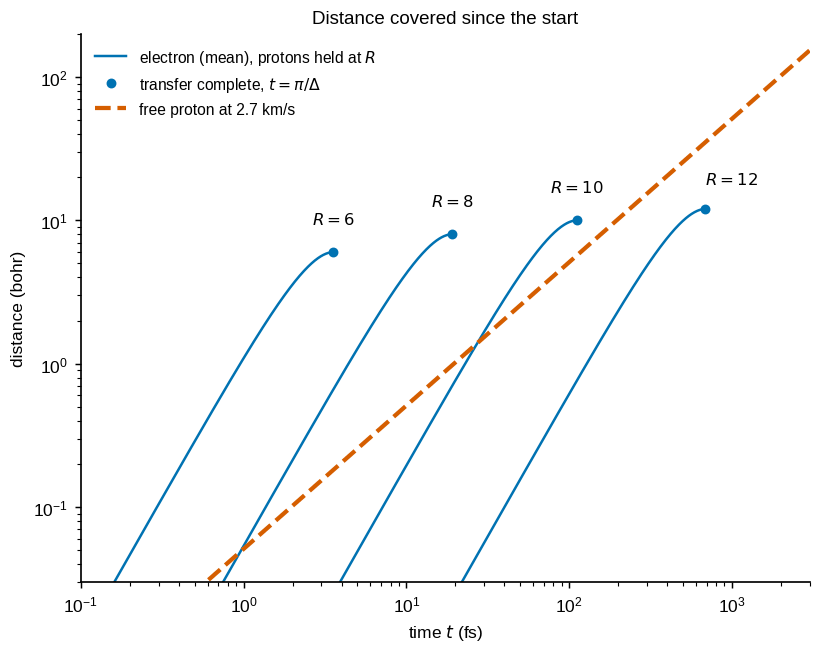

**1. One electron starts at one of two protons a distance $R$ (in bohr) apart. Does it matter at $R = 6$ that real protons move?**

Hardly. The blue curves come from the two lowest electronic levels of the hydrogen molecular ion, computed with the protons clamped; $\Delta$ is their splitting in atomic units. Drop straight down from the $R = 6$ dot to the dashed line. A free proton at room-temperature speed has gone about 0.2 bohr when the electron has finished crossing 6 bohr, so the held geometry is a good description.

**2. How far may a proton drift before the transfer time itself changes?**

The dots supply the yardstick. From $R = 8$ to $R = 10$ the transfer time grows nearly sixfold, which is a factor of about $\sqrt{6} \approx 2.4$ per bohr. A drift of 1 bohr along the axis is therefore already a large effect, however wide the gap.

Now find where the dashed line reaches 1 bohr. It does so almost directly below one of the dots, and that dot's label is the separation at which proton motion stops being a small correction.

**3. The $R = 10$ dot lies above the dashed line, so the electron still covers more ground than the proton. Is that enough to treat the protons as fixed?**

No. Follow the dashed line to 2 bohr, at about 40 fs. The $R = 10$ curve is then only near 3 bohr, with most of the transfer still to come. If the proton has moved inward along the axis, the separation is now 8 bohr and the coupling is about six times stronger; outward motion weakens it instead. What counts is the proton's drift compared with roughly 1 bohr, the distance over which the coupling changes strongly, rather than compared with $R$.

**4. Could cooling the protons rescue the clamped picture at $R = 12$?**

No. Cooling lowers the dashed line, which stands near 35 bohr at the last dot, but it removes only the initial speed. The bare proton polarizes the atom and attracts it, with a force of about $4\times10^{-5}$ hartree per bohr at this separation. Released from rest, the two protons would classically close the gap by 1 bohr in roughly 160 fs. Read the $R = 12$ curve there: the electron has shifted by only about 1.5 of its 12 bohr.

Quantum mechanics would spoil the picture even without that pull. Confining a proton's position to a spread of 1 bohr requires a velocity spread of at least

$$\frac{\hbar}{2m_p(1\ \text{bohr})} \approx 0.6\ \text{km/s}.$$

That is about 0.22 of the speed drawn, so by the last dot a free proton's position spreads by about $0.22 \times 35 \approx 8$ bohr, even at absolute zero. Tighter initial confinement makes the velocity spread larger still. A transfer lasting hundreds of femtoseconds at fixed $R$ therefore needs something that holds the nuclei in place, such as a chemical bond or a solid framework; low temperature alone can't do it.